\section*{How much does a mean placement offset raise the failure probability of a line end?}

\textbf{Question.} I am budgeting edge placement for the tip of a copper line. In my model the tip fails if it pulls back by more than $M$ and uncovers its via, or advances by more than $M$ towards the facing tip. I assume a margin $M=9$ nm, a Gaussian placement error of standard deviation $s=1.5$ nm, and an uncorrected proximity error that pulls the mean position back by $m=2$ nm. The offset uses less than a quarter of the margin. Does that make it a small perturbation? With which length should I compare it, and does it enter the budget linearly or in quadrature?

\textbf{Answer.} For $M\gg s$, compare the offset with $s^2/M$, here $0.250$ nm. Well below this length it enters in quadrature, and well above it linearly. In your model it multiplies the failure probability by $776$.

\subsection*{Premises and dimensional analysis}

Let the placement error $X$, positive for pull-back, be Gaussian with mean $m$ and deviation $s$, tails included. Failure means $|X|>M$, and the offset changes neither $s$ nor $M$. A probability is dimensionless, so it depends on the three lengths through two ratios, $z$ and $u$. Their product and quotient get names too:
\begin{equation}
z=\frac{M}{s},\qquad u=\frac{m}{s},\qquad t=zu=\frac{Mm}{s^2},\qquad r=\frac{u}{z}=\frac{m}{M}.
\end{equation}
With $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ and $Q(x)=\int_x^\infty\varphi(y)\,dy$, the two tails add to
\begin{equation}\label{eq:P}
P=Q(z-u)+Q(z+u).
\end{equation}
The centred value is $P_c=2Q(z)$, and the amplification is $A=P/P_c$. Since $P$ is even in $u$, take $m\ge0$. For $u>0$ the derivative $\partial P/\partial u=\varphi(z-u)-\varphi(z+u)$ is positive, so $A$ rises monotonically from 1 towards $1/P_c$.

Inserting $\varphi(x\mp u)=\varphi(x)e^{-u^2/2}e^{\pm ux}$ in the tail integrals gives
\begin{equation}
A=\frac{e^{-u^2/2}}{Q(z)}\int_z^\infty\varphi(x)\cosh(ux)\,dx .
\end{equation}
Throughout this integral $\cosh(ux)\ge\cosh t$, which yields a lower bound for all $z$ and $u$:
\begin{equation}\label{eq:A0}
A\ge A_0=\exp\!\left(-\frac{m^2}{2s^2}\right)\cosh\frac{Mm}{s^2}.
\end{equation}

\subsection*{Wide margin, $M\gg s$}

Repeated integration by parts with $\varphi'=-x\varphi$ gives, for large $x$,
\begin{equation}\label{eq:tail}
Q(x)=\frac{\varphi(x)}{x}\left[1-\frac{1}{x^2}+O(x^{-4})\right].
\end{equation}
Apply this at $x=z$ and $x=z(1\mp r)$, with $r$ below a fixed bound less than 1. The bracket changes by $O(r/z^2)$ between these arguments, so
\begin{equation}\label{eq:each}
\frac{Q(z\mp u)}{Q(z)}=\frac{e^{-u^2/2\pm t}}{1\mp r}\left[1+O(r/z^2)\right].
\end{equation}
The mean of these two ratios is $A$:
\begin{equation}\label{eq:A1}
A=A_1\left[1+O(r/z^2)\right],\qquad A_1=A_0\,\frac{1+r\tanh t}{1-r^2}.
\end{equation}
Thus for $M\gg s$ and $m\ll M$ the failure probability is the centred value times the factor $A_0$, with leading relative correction $(m/M)\tanh t$. These conditions put no limit on $t$, so an offset small against $M$ can give a large $A$.

\subsection*{From small to large offset}

\textbf{Small offset.} The odd powers cancel in the Taylor series of \eqref{eq:P}. With $Q''=z\varphi$ and $Q''''=(z^3-3z)\varphi$, at any fixed $z$,
\begin{equation}\label{eq:small}
A=1+\frac{z\varphi(z)}{Q(z)}\left[\frac{u^2}{2}+\frac{(z^2-3)u^4}{24}+O(u^6)\right].
\end{equation}
For large $z$ the prefactor is $z^2+1+O(z^{-2})$ by \eqref{eq:tail}. Hence $A-1\simeq(t^2+u^2)/2$ for $t\ll1$: to first order, one tail gains what the other loses.

\textbf{Intermediate offset.} By \eqref{eq:each}, the ratio of the far tail to the near tail is $e^{-2t}(1-r)/(1+r)$ at large $z$. Failure therefore becomes one-sided at $t\sim1$, and for $t\gg1$
\begin{equation}\label{eq:log}
\ln A=\frac{Mm}{s^2}-\frac{m^2}{2s^2}-\ln2-\ln\!\left(1-\frac{m}{M}\right)+O(e^{-2t})+O(r/z^2).
\end{equation}
The first term gives an $e$-fold rise for each increment $s^2/M$ of offset. The second reaches order one at $m\sim s$ and slows the rise.

\textbf{Large offset.} At $m=M$, equation \eqref{eq:P} gives $P=\tfrac12+Q(2z)$. For $u\to\infty$ at fixed $z$ the surviving fraction is
\begin{equation}
1-P=Q(u-z)-Q(u+z)\simeq\frac{\varphi(u-z)}{u-z}\left[1-\frac{1}{(u-z)^2}\right],
\end{equation}
so $A$ saturates at $1/P_c$.

A wide margin thus has three crossovers, at $m\sim s^2/M$, $m\sim s$ and $m\sim M$. They form a geometric progression of ratio $z$.

The exact increase $A-1$ is compared in the figure with the small-offset form $(t^2+u^2)/2$ and the lower bound $A_0-1$, as $m$ varies at fixed $M=9$ nm and $s=1.5$ nm. The quadratic form holds up to $m\sim s^2/M$, beyond which the exact curve rises far more steeply. The bound follows this rise past $m\sim s$ but turns down near $m=M$, whereas $A$ levels off towards $1/P_c=5.1 \times 10^{8}$.

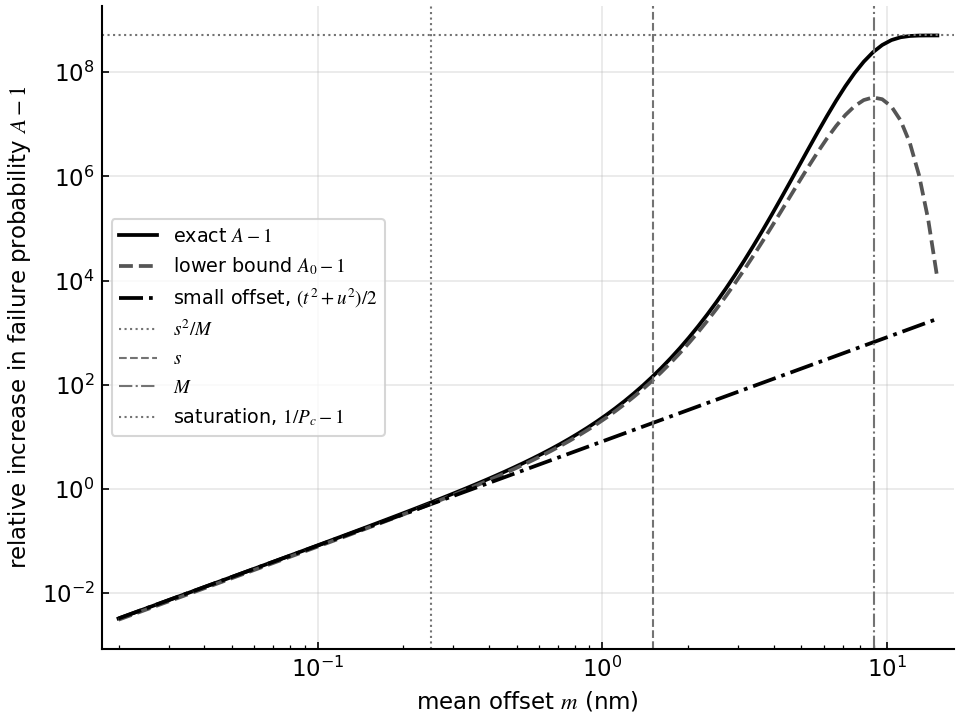

\subsection*{Narrow margin, and the dependence on $s$}

For $z\to0$ at fixed $u$, expand the integrand of $1-P=\int_{-z}^{z}\varphi(x-u)\,dx$ about $x=0$:
\begin{equation}
1-P=2z\varphi(u)\left[1+\frac{z^2(u^2-1)}{6}+O(z^4)\right].
\end{equation}
Dividing $P$ by its value at $u=0$ gives
\begin{equation}
A=1+\sqrt{\frac{2}{\pi}}\,z\left(1-e^{-u^2/2}\right)+O(z^2).
\end{equation}
The amplification tends to 1 because the centred failure probability already tends to 1. The bound $A_0=1+(z^2-1)u^2/2+O(u^4)$ drops below 1 at small $u$ when $z<1$, so it says nothing about the increase there.

Now vary $s$ at fixed $m\ll M$. Equations \eqref{eq:log} and \eqref{eq:small} give three regimes:
\begin{equation}
\begin{aligned}
\ln A&\simeq \frac{m(2M-m)}{2s^2}, && s\ll\sqrt{Mm},\\
A-1&\simeq \frac{M^2m^2}{2s^4}, && \sqrt{Mm}\ll s\ll M,\\
A-1&\simeq \frac{Mm^2}{\sqrt{2\pi}\,s^3}, && s\gg M.
\end{aligned}
\end{equation}
As $s\to0$, both arguments in \eqref{eq:P} grow and $P\to0$, while $A$ diverges. Reducing the random error lowers the failure probability and raises the factor that proximity correction can recover.

\subsection*{Tolerable offset and cost in margin}

Take $z$ large at fixed $t$. Then $r=t/z^2$ and $u^2=t^2/z^2$, and \eqref{eq:A1} becomes
\begin{equation}\label{eq:fixed}
A=\cosh t\left[1+\frac{t\tanh t-t^2/2}{z^2}+O(z^{-4})\right].
\end{equation}
To leading order the failure probability doubles at $t_0=\operatorname{arcosh}2=1.317$. Linearising about $t_0$, where $\tanh t_0=\sqrt3/2$, gives the doubling offset
\begin{equation}\label{eq:double}
m_2=\frac{s^2}{M}\,t_0\left[1-\frac{1-t_0/\sqrt3}{z^2}+O(z^{-4})\right].
\end{equation}

Alternatively, keep the offset and widen both limits by $\Delta M=d\,s^2/M$, so that $z\to z+d/z$. To leading order this multiplies $P_c$ by $e^{-d}$, according to \eqref{eq:tail}, and leaves \eqref{eq:fixed} unchanged. The original centred probability is restored when $e^{-d}\cosh t=1$, or
\begin{equation}\label{eq:cost}
\Delta M=\frac{s^2}{M}\left[\ln\cosh t+O(z^{-2})\right].
\end{equation}
For $t\ll1$ this is $Mm^2/(2s^2)$, the leading term of the quadrature rule $z\sqrt{s^2+m^2}-M$. For $t\gg1$ it is $m-(s^2/M)\ln2$, a linear rule. The two rules cross over at $m\sim s^2/M$.

\subsection*{Numbers for the model line end}

Your assumed parameters give $z=6.0$ and $P_c=1.97 \times 10^{-9}$. In the table, $A$ comes from \eqref{eq:P}, $A_0$ from \eqref{eq:A0} and $A_1$ from \eqref{eq:A1}.

\begin{center}
\begin{tabular}{ccccc}
$m$ (nm) & $t$ & $A$ & $A_0$ & $A_1$\\
\hline
$0.1$ & $0.40$ & $1.083$ & $1.079$ & $1.083$\\
$0.25$ & $1.0$ & $1.553$ & $1.522$ & $1.555$\\
$1$ & $4.0$ & $24.4$ & $21.9$ & $24.6$\\
$2$ & $8.0$ & $776$ & $613$ & $788$\\
$4$ & $16$ & $2.17 \times 10^{5}$ & $1.27 \times 10^{5}$ & $2.28 \times 10^{5}$\\
\end{tabular}
\end{center}

At $m=2$ nm the tip lies between the second and third crossovers, with $P=1.53 \times 10^{-6}$. The factor $A_0$ is $21$\% too low, and $A_1$ is $1.6$\% too high. Shrinking $M$ and $s$ to $0.7$ times their values at fixed $m$ leaves $P_c$ unchanged and raises $A$ to $1.07 \times 10^{4}$.

Absorbing the offset costs $\Delta M=1.827$ nm by \eqref{eq:cost}, against $1.830$ nm from solving \eqref{eq:P} numerically. The quadrature rule, applied outside its range $t\ll1$, would ask for $6$ nm. To stay within twice $P_c$ at the present margin, \eqref{eq:double} requires the proximity correction to leave a mean offset of at most $0.327$ nm, or $3.6$\% of $M$.